# Probabilistic neighbour refresh in DRAM: limits and scaling of the window failure bound

**Problem.** A victim row in a DRAM bank is fully restored at the start of a refresh window. The window contains $A$ activations of its aggressor rows, each disturbing the victim equally. After each activation the controller refreshes the victim with probability $p$, independently of all other activations, and a refresh resets the disturbance to zero. The victim fails if $N$ consecutive activations pass without a refresh ($N$ is the threshold $N_{\mathrm{th}}$). Bound the failure probability $P(A)$, find its limits in $p$, $N$ and $A$, and evaluate it for $p=$ 0.001 and $N=$ 50000.

**Conventions.** $0<p<1$, $q=1-p$, $N\ge 1$ and $A\ge N$ are used throughout, with $D=A-N$. The symbol $B$ denotes the bound and $P$ the probability itself.

## (a) The bound and its tightness

A first failure at activation $N$ needs $N$ misses, with probability $q^N$. A first failure at activation $j+1$, with $j\ge N$, needs three independent events:

- no failure within the first $j-N$ activations;
- a refresh at activation $j-N+1$, since otherwise the run would have been completed earlier;
- $N$ misses after it.

With the survival probability $S=1-P$, this gives

$$P(N)=q^N,\qquad P(j+1)-P(j)=p\,q^N S(j-N).$$

Since $S\le 1$, summing the $D$ increments from $j=N$ to $A-1$ gives

$$\boxed{P(A)\le B=q^N\left[1+(A-N)p\right]}$$

For $A\le 2N$ every $S$ in the sum equals 1, so $P=B$.

A lower bound follows from the same recursion. Survival cannot increase with $j$, so $S(j-N)\ge S(j)$ and $S(j+1)\le(1-pq^N)S(j)$. Hence

$$S(A)\le(1-q^N)(1-pq^N)^D\le e^{-q^N-pq^ND}=e^{-B},$$

where $1-x\le e^{-x}$ was used for each factor. Together,

$$1-e^{-B}\le P\le\min(1,B).$$

Because $e^{-B}\le 1-B+B^2/2$, the excess $B-P$ is at most $B^2/2$. Where $B\ge1$, the bound gives no information beyond $P\le1$, but the lower bound shows that $P\ge1-1/e$. The line $B=1$ therefore marks a real loss of protection.

## (b) Dimensional analysis

Let $t_c$ be the time per activation and $t_w$ the window length, with activations back to back and $t_w/t_c$ an integer. The problem contains four times:

- $t_c$, the activation period;
- $t_r=t_c/p$, the mean interval between refreshes of the victim;
- $t_N=Nt_c$, the time to reach the threshold;
- $t_w=At_c$, the window.

Four times form three independent ratios, which may be chosen as

$$\lambda=\frac{t_N}{t_r}=Np,\qquad a=\frac{t_w}{t_N}=\frac AN,\qquad p=\frac{t_c}{t_r}.$$

Since $(A-N)p=\lambda(a-1)$, the bound becomes

$$B=(1-p)^{\lambda/p}\left[1+\lambda(a-1)\right].$$

At fixed $\lambda$ and $a$, the expansion $\ln(1-p)=-p-p^2/2-\dots$ gives

$$B=G(\lambda,a)\left[1-\frac{\lambda p}{2}+O(p^2)\right],\qquad G=e^{-\lambda}\left[1+\lambda(a-1)\right].$$

The activation period drops out in the limit $p\to0$. The leading correction lowers the bound.

## (c) Regimes of the refresh probability $p$

**Small $p$, at fixed $N$ and $A$.** Multiplying the two expansions gives

$$B=1+(A-2N)p+\left[\frac{N(N-1)}2-N(A-N)\right]p^2+O(p^3).$$

For $A<2N$, where $P=B$, the failure probability falls linearly from 1. For $A>2N$ the bound first rises above 1. The probability itself tends to 1: survival requires at least one refresh in each of $\lfloor A/N\rfloor$ disjoint blocks of $N$ activations, so $S\le(1-q^N)^{\lfloor A/N\rfloor}\le(Np)^{\lfloor A/N\rfloor}$.

**Maximum of the bound, for $A>2N$.** Setting $dB/dp=0$ gives $qD=N(1+Dp)$, hence

$$p_*=\frac{A-2N}{(A-N)(N+1)}.$$

The derivative is positive below $p_*$ and negative above it. As $B=1$ at $p=0$ and $B=0$ at $p=1$, there is one further point $p_1>p_*$ with $B=1$. The bound is informative for $p>p_1$.

**Large $p$, that is $q\to0$.** Substituting $p=1-q$ gives

$$B=(D+1)q^N\left[1-\frac{D}{D+1}q\right].$$

The leading factor $D+1$ counts the possible starting positions of a run of length $N$. For $N\ge2$ both terms also hold for $P$ up to $O(q^{2N})$, by $B-P\le B^2/2$.

**Crossovers inside $B$.** The two terms in the bracket $1+Dp$ are equal at $p=1/D$. Below this point the run starting at the beginning of the window contributes more; above it, runs starting after a refresh contribute more. The second-order term in the exponent, $Np^2/2$, reaches 1 at $p=\sqrt{2/N}$.

## (d) Regimes of the threshold $N$

**Small $N$, at fixed $p$ and $A$.** Continuing the formula for $B$ to real $N$ and expanding gives

$$B=1+Ap-N\left[p+(1+Ap)|\ln q|\right]+O(N^2).$$

The leading value exceeds 1. At the smallest threshold, $N=1$, a single miss causes failure and $P=1-p^A$.

**Large $N$, near $A$.** With $m=A-N$ held fixed and $p$ small,

$$B=q^A\,q^{-m}(1+mp)=q^A\left[1+2mp+O(p^2)\right].$$

One half of the linear correction comes from the shorter run, the other half from the additional starting positions.

**Crossover.** The logarithmic slope is

$$\frac{\partial\ln B}{\partial N}=\ln q-\frac{p}{1+(A-N)p}<0.$$

Thus $B$ falls steadily from $1+Ap$ at $N=0$ to $q^A$ at $N=A$. If $q^A<1$, as here, it crosses 1 at one value $N_1$, and the bound is informative for $N>N_1$.

## (e) Regimes of the activation count $A$

**Short window.** For $N\le A\le2N$, $P=q^N[1+(A-N)p]$. It starts at $q^N$, and the correction equals the leading term at $A=N+1/p$, provided this point lies within the stated range. For the bound $B$ the same crossover holds without that proviso.

**First correction beyond $2N$.** Put $M=A-2N$. For $2N\le A\le3N+1$, inserting the short-window result into the recursion gives

$$P=B-p\,q^{2N}\left[M+\frac{pM(M-1)}2\right].$$

**Long window.** The bound grows linearly:

$$B=pq^NA\left[1+\frac{1-Np}{pA}\right].$$

It reaches 1 at

$$A_1=N+\frac{q^{-N}-1}{p}.$$

The probability saturates instead: $S\le(1-q^N)(1-pq^N)^D$ tends to zero as $A\to\infty$.

## (f) Numbers

The model uses an assumed window of 64 ms and an assumed activation period of 50 ns. These give $A=$ 1.28 × 10⁶ activations. The results below belong to this model.

| Quantity | Value |
|---|---|
| $\lambda=Np$ | 50 |
| $a=A/N$ | 25.6 |
| Mean refresh interval $t_r$ | 50 µs |
| Time to threshold $t_N$ | 2.50 ms |
| $q^N$ | 1.88 × 10⁻²² |
| $1+(A-N)p$ | 1231 |
| **Bound $B$** | **2.32 × 10⁻¹⁹** |
| Scaling form $G$ | 2.37 × 10⁻¹⁹ |
| Correction $\lambda p/2$ | 0.0250 |
| Largest relative excess, $B/2$ | 1.16 × 10⁻¹⁹ |

The crossovers, each found with the other two parameters at their stated values, are:

| Crossover | Location |
|---|---|
| Equal terms in the bracket, $p=1/D$ | 8.13 × 10⁻⁷ |
| Maximum of the bound, $p_*$ | 1.92 × 10⁻⁵ |
| $B=1$ in $p$, at $p_1$ | 9.55 × 10⁻⁵ |
| Exponent correction reaches 1, $p=\sqrt{2/N}$ | 0.00632 |
| $B=1$ in $N$, at $N_1$ | 7150 |
| Equal terms in the bracket, $A=N+1/p$ | 51000 |
| $B=1$ in $A$, at $A_1$ | 5.32 × 10²⁴ |

At $p_*$ the bound has the value 9.43. The chosen $p$ lies above $p_1$ and below $\sqrt{2/N}$, so the bound is informative and the exponent correction is less than 1. The threshold lies above $N_1$, and the activation count lies below $A_1$.

The upper bound $B$ and the lower bound $1-e^{-B}$ draw together once $p$ exceeds $p_1$. Both are plotted against the refresh probability $p$, with $N=$ 50000 and $A=$ 1.28 × 10⁶ held fixed. Between its maximum at $p_*$ and $p_1$ the upper bound still lies above 1, and the chosen $p=$ 0.001 lies to the right of the plotted range.

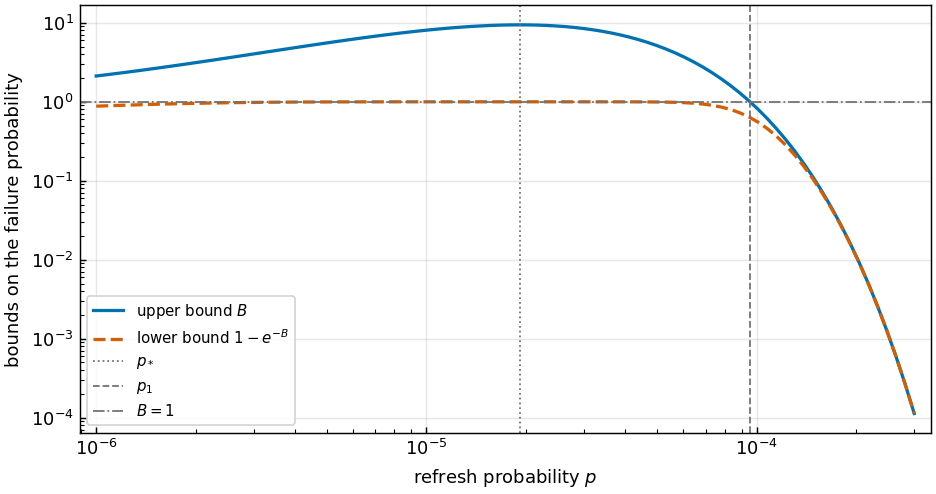

**Local scaling.** Differentiation gives the logarithmic sensitivities

$$\frac{\partial\ln B}{\partial\ln p}=-\frac{Np}{1-p}+\frac{Dp}{1+Dp},$$

$$\frac{\partial\ln B}{\partial\ln N}=N\ln q-\frac{Np}{1+Dp},\qquad
\frac{\partial\ln B}{\partial\ln A}=\frac{Ap}{1+Dp}.$$

Their values are −49.1, −50.1 and 1.04, respectively. Near this operating point, the bound responds to $p$ and $N$ through the exponent and to $A$ through the prefactor.

**Change of threshold.** If $N$ is halved at fixed $p$ and $A$, the bound rises to 1.72 × 10⁻⁸. If $p$ is doubled at the same time, $\lambda$ is unchanged and the bound is 4.61 × 10⁻¹⁹, which is 1.99 times its original value. Keeping $Np$ fixed therefore preserves the leading exponential, while the larger $a$ raises the prefactor.

**Final result.** For the stated $p$ and $N$ and the assumed window, the failure probability of one victim in one window is at most 2.32 × 10⁻¹⁹.